# Empty-channel potential of a buried-channel CCD: response to five changes

## Question

A buried-channel CCD pixel has a uniform phosphorus-doped n-layer with net donor density $N_d$ = 2 × 10¹⁶ cm$^{-3}$ and depth $d$ = 1000 nm. It lies on a uniform p-substrate with $N_a$ = 10¹⁵ cm$^{-3}$. The gate is at $V_G$ = 0 V relative to the substrate contact. The channel holds no electrons.

The model uses these assumed parameters: oxide thickness $t_{ox}$ = 100 nm, flat-band voltage $V_{FB}$ = −1 V, and relative permittivities 11.7 for silicon and 3.9 for the oxide.

One quantity at a time is changed, and all others, including $V_{FB}$, keep their values:

- **(a)** the gate voltage rises to 5 V;
- **(b)** the oxide thickness rises to 110 nm;
- **(c)** the net donor density rises to 2.1 × 10¹⁶ cm$^{-3}$;
- **(d)** the depth of the n-layer rises to 1050 nm;
- **(e)** the acceptor density of the substrate rises to 1.1 × 10¹⁵ cm$^{-3}$.

For each change, predict the sign and size of the shift of the potential maximum $\phi_{max}$ by reasoning, then calculate the shift. Finally, find the gate voltage that cancels the effect of the thicker oxide.

## Solution

### 1. Premises and the potential maximum

The depth $x$ is measured from the oxide interface into the silicon. The potential $\phi$ is zero in the neutral substrate, $q$ is the positive elementary charge, and the field is $E=-d\phi/dx$. The problem is one-dimensional. All dopants are ionised, the n-layer is fully depleted, and the substrate is depleted over a length $x_p$ with a sharp edge. There is no mobile charge in the depleted silicon or at its interface. The flat-band voltage is the value of $V_G$ at which the oxide field vanishes when the surface potential is zero.

The field vanishes at the maximum and at the depletion edge. The charge between these two planes is therefore zero. If the maximum lies a distance $x_n$ above the junction, then

$$N_d x_n=N_a x_p,\qquad x_n=\frac{N_a x_p}{N_d}.$$

Integrating the field from the depletion edge to the maximum gives a substrate part and an n-layer part:

$$\phi_{max}=\frac{qN_a x_p^2}{2\varepsilon_s}+\frac{qN_d x_n^2}{2\varepsilon_s}
=\frac{qN_a x_p^2}{2\varepsilon_s}\left(1+\frac{N_a}{N_d}\right).\tag{1}$$

The donors between the interface and the maximum occupy the length $x_m=d-x_n$. Their field lines end on the gate. The potential falls from the maximum to the interface by $qN_dx_m^2/(2\varepsilon_s)$ and falls across the oxide by $qN_dx_m/C_{ox}$, where $C_{ox}=\varepsilon_{ox}/t_{ox}$. Hence

$$V_G-V_{FB}=\phi_{max}-qN_d x_m\left(\frac{x_m}{2\varepsilon_s}+\frac{1}{C_{ox}}\right).\tag{2}$$

It is useful to replace the oxide by a silicon layer of equal capacitance, whose thickness is $a=\varepsilon_s/C_{ox}$. Inserting (1) and $x_m=d-N_ax_p/N_d$ into (2), the terms in $N_a^2x_p^2/N_d$ cancel:

$$V_G-V_{FB}=\frac{qN_a}{2\varepsilon_s}\left[x_p^2+2(d+a)x_p\right]-\frac{qN_d}{2\varepsilon_s}\,d(d+2a).$$

The positive root of this quadratic equation is

$$x_p=-(d+a)+\sqrt{(d+a)^2+\frac{2\varepsilon_s(V_G-V_{FB})}{qN_a}+\frac{N_d}{N_a}d(d+2a)}.\tag{3}$$

**Starting state.** The equivalent oxide length is $a$ = 0.300 µm. Equation (3) gives $x_p$ = 4.61 µm, so $x_n$ = 0.231 µm and $x_m$ = 0.769 µm. The maximum lies inside the n-layer, as the derivation requires. Equation (1) gives

$\phi_{max}$ = 17.3 V.

The surface potential is 8.14 V and the drop across the oxide is 7.14 V. Their difference is $V_G-V_{FB}$ = 1 V.

### 2. A rule for small changes

Let $z=a+x$ be the distance from the gate in equivalent silicon. The maximum lies at $z_m=a+x_m$ and the depletion edge at $W=a+d+x_p$.

Let $u(z)$ be the first-order change of the potential caused by a small change of gate voltage or fixed charge. Three facts determine its effect.

1. At the gate, $u(0)=\delta V_G$.
2. At the old depletion edge, $u(W)=0$. Both the potential and its slope vanish there, so a shift of the edge by $\delta W$ changes the potential at that plane by an amount of order $(\delta W)^2$.
3. The height of the maximum changes by $u(z_m)$. The slope vanishes at $z_m$, so the movement of the maximum contributes in second order.

If the fixed charge is unchanged, $u$ is a straight line from the gate to the edge. Therefore

$$\delta\phi_{max}=S\,\delta V_G,\qquad S=1-\frac{z_m}{W}=\frac{x_p+x_n}{x_p+d+a}.\tag{4}$$

This is a capacitive divider: the length $z_m$ separates the maximum from the gate, and the length $x_p+x_n$ separates it from the substrate edge. In the starting state $S$ = 0.819.

If the gate voltage is unchanged and a sheet of charge $\sigma$ is added at $z'$, then $u$ consists of two straight lines that vanish at the gate and at the edge. Their slopes differ by $\sigma/\varepsilon_s$ at the sheet. At the maximum this gives

$$\delta\phi_{max}=\frac{\sigma}{\varepsilon_s}\,g(z'),\qquad
g(z')=\begin{cases}S\,z', & z'\le z_m,\\[2pt](1-S)(W-z'), & z'\ge z_m.\end{cases}\tag{5}$$

Since $g$ is positive between gate and edge, added positive charge raises the maximum and added negative charge lowers it. Rules (4) and (5) settle the five predictions.

### 3. The five changes

In each part the calculation inserts the changed quantity into (3) and then into (1). The shift $\Delta\phi_{max}$ is the new maximum minus the starting value.

#### (a) Higher gate voltage

**Reasoning.** A more positive gate raises the potential throughout the depleted silicon. The maximum follows by the fraction $S$, which is smaller than one because $z_m>0$. The first-order prediction is

$S\,\Delta V_G$ = +4.10 V.

The sign of the correction also follows. With (1) and (3), the divider can be written as

$$S=\left(1+\frac{N_a}{N_d}\right)\frac{x_p}{x_p+d+a},$$

which increases with $x_p$. By (3), $x_p$ increases with $V_G$. The full shift must therefore exceed the first-order prediction. It must also stay below the value obtained with the final divider, which is 4.19 V.

**Calculation.** The depletion length becomes $x_p$ = 5.14 µm and the maximum becomes 21.4 V. The shift is

$\Delta\phi_{max}$ = +4.14 V,

between the two bounds.

Compared with the starting state at $V_G$ = 0 V, the potential profile at $V_G$ = 5 V is higher throughout the depleted silicon and reaches deeper into the substrate. Both profiles are plotted against the depth $x$ for the same dopant densities, n-layer depth and oxide thickness. The rise is largest at the oxide interface and somewhat smaller at the maximum, which stays inside the n-layer.

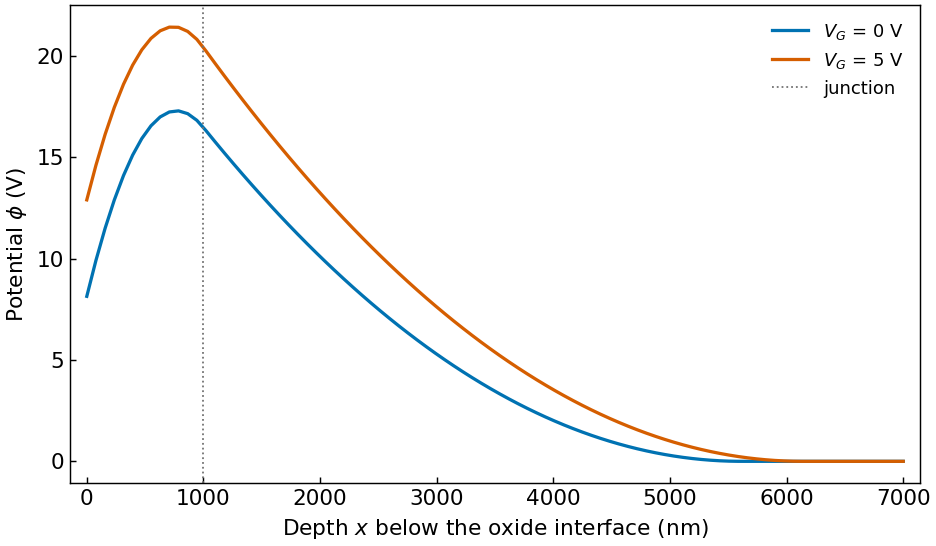

#### (b) Thicker oxide

**Reasoning.** The donors above the maximum send the charge $qN_dx_m$ per area in field lines to the gate. Suppose first that the silicon keeps its potential profile while the oxide grows by $\Delta t$. The additional oxide then needs the additional voltage

$$\Delta V_b=\frac{qN_dx_m\,\Delta t}{\varepsilon_{ox}},\tag{6}$$

so the gate would have to be lowered by $\Delta V_b$. The gate is actually held at its old voltage. Relative to the lowered state it is thus raised by $\Delta V_b$, and the maximum rises. To first order,

$$\Delta\phi_{max}\approx S\,\Delta V_b.$$

Here $\Delta V_b$ = 0.714 V, and the prediction is +0.585 V.

**Calculation.** With the new value of $a$, equation (3) gives $x_p$ = 4.69 µm. Equation (1) gives a maximum of 17.9 V and

$\Delta\phi_{max}$ = +0.583 V.

#### (c) Higher donor density

**Reasoning.** More ionised donors mean more positive charge in the whole n-layer, so the maximum rises. The size follows by summing (5) over the layer, from $z'=a$ to $z'=a+d$. For $z'\ge z_m$ the response can be rewritten as

$$g(z')=(1-S)(W-z')=S\,z'-(z'-z_m),$$

because $(1-S)W=z_m$. The first term then has the same form over the whole layer, and the second acts over the length $x_n$ below the maximum:

$$\Delta\phi_{max}\approx\frac{q\,\Delta N_d}{\varepsilon_s}\int_a^{a+d}g\,dz'
=\frac{q\,\Delta N_d}{2\varepsilon_s}\left[S\,d(d+2a)-x_n^2\right].$$

The prediction is +0.972 V.

**Calculation.** The depletion length becomes $x_p$ = 4.75 µm. The new maximum is 18.3 V, so

$\Delta\phi_{max}$ = +0.975 V.

#### (d) Deeper n-layer at the same donor density

**Reasoning.** The junction moves down by $\Delta d$. In this strip the charge density changes from $-qN_a$ to $+qN_d$. The change equals a positive sheet of charge $q(N_d+N_a)\Delta d$ at the old junction, where $W-z'=x_p$. The maximum rises, and (5) gives

$$\Delta\phi_{max}\approx\frac{q(N_d+N_a)\,\Delta d}{\varepsilon_s}(1-S)\,x_p.$$

The prediction is +1.35 V.

**Calculation.** The depletion length, measured from the new junction, is $x_p$ = 4.80 µm. The new maximum is 18.7 V, and

$\Delta\phi_{max}$ = +1.38 V.

**Comparison with (c).** Both changes raise the donor number per area $N_dd$ by the same fraction, but the deeper layer gives the larger shift. Two causes act in the same direction. First, the response at the junction is $g$ = 0.834 µm, while its average over the n-layer is 0.629 µm. A donor added at the junction thus counts more than one spread evenly through the layer. Second, the deeper layer also replaces negative acceptor charge.

#### (e) Higher acceptor density in the substrate

**Reasoning.** More ionised acceptors add negative charge between the junction and the depletion edge, so the maximum falls. In this region the response decreases linearly from $(1-S)x_p$ to zero. Its integral is $(1-S)x_p^2/2$, hence

$$\Delta\phi_{max}\approx-\frac{q\,\Delta N_a}{2\varepsilon_s}(1-S)\,x_p^2.$$

If the length $x_p$ stayed fixed, (1) would instead predict a rise with $N_a$. The gate condition (2) forbids this: the depletion length must shrink, and the term $x_p^2$ in (1) outweighs the greater density. The prediction is −0.298 V.

**Calculation.** The depletion length shrinks to $x_p$ = 4.35 µm. The new maximum is 17.0 V, and

$\Delta\phi_{max}$ = −0.286 V.

### 4. Summary of the predictions

| Change | First-order shift (V) | Calculated shift (V) | New $\phi_{max}$ (V) |
|---|---:|---:|---:|
| (a) $V_G$ to 5 V | 4.10 | 4.14 | 21.4 |
| (b) $t_{ox}$ to 110 nm | 0.585 | 0.583 | 17.9 |
| (c) $N_d$ to 2.1 × 10¹⁶ cm$^{-3}$ | 0.972 | 0.975 | 18.3 |
| (d) $d$ to 1050 nm | 1.35 | 1.38 | 18.7 |
| (e) $N_a$ to 1.1 × 10¹⁵ cm$^{-3}$ | −0.298 | −0.286 | 17.0 |

All five signs agree with the reasoning. Each first-order shift differs from the calculated one by less than 5 percent. In all five changed states $x_n$ remains smaller than the depth of the n-layer, so the maximum stays inside it and equations (1) to (3) apply. The voltages belong to the model with its assumed oxide, flat-band voltage and permittivities.

### 5. Cancelling the effect of the thicker oxide

The argument in (b) gives the cancelling gate voltage without a small-change approximation. If the silicon profile is to remain the same, $x_p$, $x_n$ and $x_m$ remain the same, and so does the oxide field. The growth of the oxide drop is then given in full by (6). The gate voltage must become

$$V_G'=V_G-\frac{qN_dx_m\,\Delta t}{\varepsilon_{ox}},$$

which is −0.714 V. Inserting this voltage and the thicker oxide into (3) and (1) returns $\phi_{max}$ = 17.3 V, the starting value.

The required gate change is larger in magnitude than the potential shift in (b), because the maximum follows the gate by a fraction smaller than one.